Pressure-dependent pyrolysis in an enlarged AlGaN reactor

An AlGaN showerhead reactor is enlarged threefold: gap, holes, hole spacing and wafer diameter all grow by the same factor s = 3. Temperatures and gas mixture stay fixed. Flow similarity then requires a lower pressure, and this guide follows what the lower pressure does to the rate constant of alkyl pyrolysis. The assumption under study is that this rate constant does not depend on pressure.

Pause at each "Predict" and write down an answer before reading on.

1. The scaling with a constant rate constant

Conventions. L is the gap between showerhead and wafer, v a reference gas velocity, P the reactor pressure, ρ the mass density, μ the viscosity, g the acceleration of gravity, and θ a fixed temperature difference divided by a reference temperature. Subscript 1 marks the small reactor and subscript 2 the enlarged one. The three dimensionless groups are

Re = ρvL/μ,  Gr = gθρ²L³/μ²,  Da = kL/v.

Here k is the first-order rate constant of pyrolysis in the gas, so Da compares the transit time L/v with the reaction time 1/k.

Premises. The gas is ideal, the flow is steady, laminar and of low Mach number, and the continuum equations hold with no slip at the walls. Viscosity, thermal conductivity and heat capacity depend on temperature and mixture but not on pressure. The diffusion coefficient D varies as 1/P at fixed temperature. The alkyls are dilute, so their reaction heat is left out, and corresponding walls have equal temperatures.

Predict: which powers of s must P and v follow if Re and Gr are to stay fixed?

At fixed temperature and mixture, ρ is proportional to P. Fixed Gr therefore requires P²L³ to be constant, and fixed Re requires PvL to be constant. With L proportional to s,

P₂ = P₁ s^(−3/2),  v₂ = v₁ s^(1/2).

The ratio Gr/Re² = gθL/v² is then fixed as well. The Prandtl number and the Schmidt number μ/(ρD) do not change, since ρD is independent of pressure. Velocity divided by v and temperature thus have the same values at corresponding points of the two reactors.

For transport-limited growth, let the metal-bearing species be consumed at the surface so fast that their mole fraction there is zero. With inlet mole fraction x, total molar concentration C and Sherwood number Sh, the molar flux to the wafer is

J = Sh · C D x/L.

C is proportional to P and D to 1/P, so CD is unchanged. At fixed x and Sh the flux falls as 1/s.

For the reaction,

Da₂/Da₁ = (k₂/k₁)(L₂/L₁)(v₁/v₂) = (k₂/k₁) s^(1/2).

This is where the assumption enters. Setting k₂ = k₁ gives Da₂/Da₁ = s^(1/2). The flow scaling did not need that step, so P₂ and v₂ keep their values when it is dropped.

2. Why a first-order rate constant can depend on pressure

"First order" says that the rate is proportional to the alkyl concentration at a given pressure. It does not say that the factor of proportionality is the same at another pressure.

Take a model in which an alkyl molecule A must gain energy in a collision before it can break a bond:

A + M → A* + M, rate constant k_a
A* + M → A + M, rate constant k_d
A* → products, rate constant k_r

M is any gas molecule, with number density n = P/(k_B T). All energised molecules A* are given the same decay constant k_r. At fixed temperature and mixture, k_a, k_d and k_r are fixed.

Predict: in the limit of high pressure, does doubling n change the pyrolysis rate?

Write the balance for A*. When A* relaxes much faster than A is consumed or carried through the reactor, its production and loss cancel:

k_a n [A] = (k_d n + k_r)[A*].

The pyrolysis rate is k_r[A*] = k[A], with

k = k_r k_a n/(k_d n + k_r).

For k_d n much larger than k_r the density cancels, and k tends to k∞ = k_r k_a/k_d. Doubling n then has no effect in the limit, because activation and deactivation both double. This limit is the content of the assumption k₂ = k₁.

Now divide numerator and denominator by k_d n, and define the half-pressure P_h as the pressure at which k = k∞/2:

k = k∞/(1 + P_h/P),  P_h = k_B T k_r/k_d.

At P much larger than P_h, deactivating collisions keep the population of A* near its equilibrium value. At P much smaller than P_h, most energised molecules react before the next deactivating collision. Activation then sets the rate, and k is proportional to P.

3. The first correction

Let p = P_h/P₁, the half-pressure measured against the pressure of the small reactor. The enlarged reactor has P_h/P₂ = p s^(3/2).

Predict: does the correction make Da₂/Da₁ larger or smaller than s^(1/2), and should it vanish at s = 1?

Insert the two rate constants:

Da₂/Da₁ = s^(1/2) (1 + p)/(1 + p s^(3/2)).

For s > 1 the denominator exceeds the numerator's bracket, so the ratio is smaller than s^(1/2). At s = 1 the two brackets cancel. Expanding to first order in p gives the first correction:

Da₂/Da₁ ≈ s^(1/2) [1 − p(s^(3/2) − 1)].

The −1 inside the round bracket comes from the small reactor. Its rate constant already lies below k∞, and that part of the reduction cancels in the ratio.

The remainder can be found without a further expansion. Subtracting the two brackets gives

(1 + p)/(1 + p s^(3/2)) = 1 − p(s^(3/2) − 1)/(1 + p s^(3/2)).

The full fractional reduction is therefore the first-order one divided by 1 + p s^(3/2). The first-order formula overstates the reduction by that factor. The expansion requires p s^(3/2) to be small, which means that P_h must be small compared with the pressure of the enlarged reactor. A small value of P_h/P₁ does not ensure this by itself.

4. The size for a threefold enlargement

Let the small reactor run at 200 torr. The pyrolysis is that of a model gallium alkyl in an isothermal gas, with these assumed parameters:

gas temperature T = 1000 K
deactivation constant k_d = 3 × 10⁻¹⁰ cm³/s
decay constant k_r = 1.2 × 10⁷ 1/s
high-pressure rate constant k∞ = 10 1/s
gap L₁ = 1 cm
velocity v₁ = 10 cm/s

The scaling sets the enlarged reactor to P₂ = 38.5 torr and v₂ = 17.3 cm/s.

First check the steady balance for A*. In the enlarged reactor the relaxation rate k_d n + k_r is 1.24 × 10⁸ 1/s, while the transit rate v₂/L₂ is 5.77 1/s and k₂ is 9.03 1/s. The relaxation is more than a million times faster than either.

The half-pressure follows from the assumed constants: P_h = 4.14 torr, so p = 0.0207.

Predict: p is about one fiftieth. Is the correction to Da₂/Da₁ also about one fiftieth?

It is larger, because p is multiplied by s^(3/2) − 1 = 4.20. The results are:

Da₂/Da₁ with constant k: 1.73
Da₂/Da₁ with the first correction: 1.58
Da₂/Da₁ with the full model formula: 1.60

The first correction lowers the ratio by 8.69 percent, and the full formula lowers it by 7.85 percent. The quotient of these two reductions is 1 + p s^(3/2) = 1.11, as derived above.

The effect on the alkyl itself follows from a plug-flow estimate. Along a path of length L at uniform velocity v, dx/x = −k dt, so the fraction left unreacted is exp(−Da). In the small reactor Da₁ = 0.980, which leaves 37.5 percent of the alkyl intact. Scaling Da₁ with constant k predicts Da₂ = 1.70 and an intact fraction of 18.3 percent. The pressure-dependent rate constant gives Da₂ = 1.56 and 20.9 percent. More alkyl reaches the end of the path intact than the constant-k rule predicts, though less than in the small reactor.

These values belong to the model, since P_h rests on assumed rate constants.

5. How far does Da keep rising?

Predict: if s is increased further at fixed p, does Da grow without limit?

Take the local exponent, the derivative of ln Da₂ with respect to ln s:

m = 1/2 − (3/2) p s^(3/2)/(1 + p s^(3/2)).

For small p s^(3/2) it is near 1/2, the constant-k value. For large p s^(3/2) it tends to −1. The second limit can be read directly from the scaling: k is then proportional to P, hence to s^(−3/2), and multiplying by L/v, which grows as s^(1/2), leaves s^(−1).

Between these limits m passes through zero where p s^(3/2) = 1/2, or

s_max = (2p)^(−2/3).

At this enlargement P₂ = 2P_h. In the model s_max = 8.35, so the threefold reactor lies on the rising side, with a local exponent of 0.354. Beyond s_max a further enlargement lowers Da.

How far can the model reactor be enlarged before Da stops rising? The plot shows Da₂/Da₁ against s with p held at 0.0207, once for constant k and once for the full model formula. The constant-k curve keeps climbing, while the pressure-dependent one falls progressively below it, passes through a broad maximum at s_max and then declines.

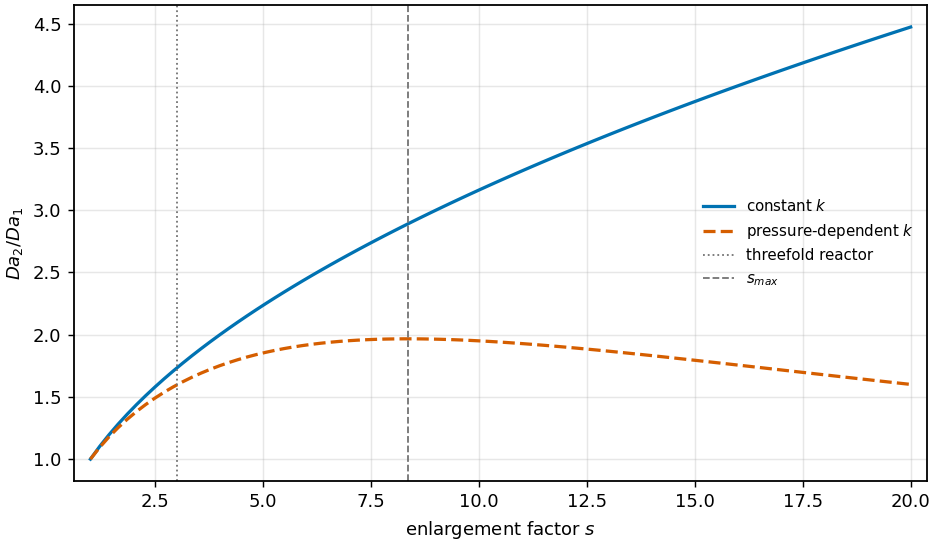

Predict: for which p does a threefold enlargement leave Da unchanged?

Set Da₂ = Da₁ and write y = s^(1/2). The condition (1 + p)y = 1 + p y³ can be factorised:

(y − 1)[1 − p y(y + 1)] = 0.

The first factor is the trivial case s = 1. The second gives

p(s + s^(1/2)) = 1.

For s > 1, Da rises on enlargement if p(s + s^(1/2)) is below 1, and falls if it is above 1. At s = 3 the dividing value is p = 0.211. With P₁ = 200 torr this corresponds to a half-pressure of 42.3 torr. The model alkyl has a lower half-pressure, so its Da rises.

6. When the gas is not isothermal

A showerhead reactor has a cool inlet and a hot wafer, so k∞ and P_h vary along the path of a gas parcel. Replace Da by the integral of k dt along the path.

Predict: which average of P_h belongs in the first correction?

Similarity gives corresponding parcels the same sequence of temperatures, with every time interval stretched by s^(1/2). To first order, k = k∞(1 − P_h/P). The integral for the small reactor is therefore reduced by the fraction ⟨p⟩, and that for the enlarged reactor by ⟨p⟩s^(3/2), where

⟨p⟩ = ∫k∞ (P_h/P₁) dt / ∫k∞ dt.

The ratio of the two integrals is

s^(1/2) [1 − ⟨p⟩(s^(3/2) − 1)].

The form is that of section 3, with p averaged using k∞ as weight. Parts of the path where k∞ is large count most per unit time.

7. Does the correction change growth rate or composition?

Predict: Da has changed its scaling. Must the 1/s law for transport-limited growth change too?

Suppose that each alkyl molecule yields one metal-bearing fragment, and that alkyl and fragment have equal diffusion and thermal-diffusion coefficients. Suppose also that both are consumed at the surface so fast that their mole fractions vanish there, and that pyrolysis is the sole gas reaction. Pyrolysis removes one alkyl and adds one fragment, so the source terms cancel in the equation for the sum of their mole fractions. The sum has the same inlet and surface values in both reactors, and k no longer appears in its equation. The metal flux keeps its 1/s law whatever the pressure dependence of k.

Apply this separately to the gallium and the aluminium precursor. Both metal fluxes fall by the factor s, so their ratio is unchanged. If all arriving metal is incorporated, the AlGaN composition is unchanged as well.

The degree of pyrolysis behaves differently. Let alkyls A and B have p_A and p_B. With constant rate constants, Da_B/Da_A would be the same in both reactors. With the correction it is multiplied by

(1 + p_B)(1 + p_A s^(3/2))/[(1 + p_A)(1 + p_B s^(3/2))] ≈ 1 − (p_B − p_A)(s^(3/2) − 1).

Self-check. Let A be the model alkyl of section 4, and give B an assumed half-pressure 3 times as large. By what factor does Da_B/Da_A change on threefold enlargement?

Answer. The full formula gives 0.871, and the first-order formula gives 0.826. B loses more of its rate constant because its half-pressure is closer to P₂. The gas above the enlarged wafer thus has a different balance of intact alkyls and fragments, while the total metal fluxes keep their ratio under the premises stated.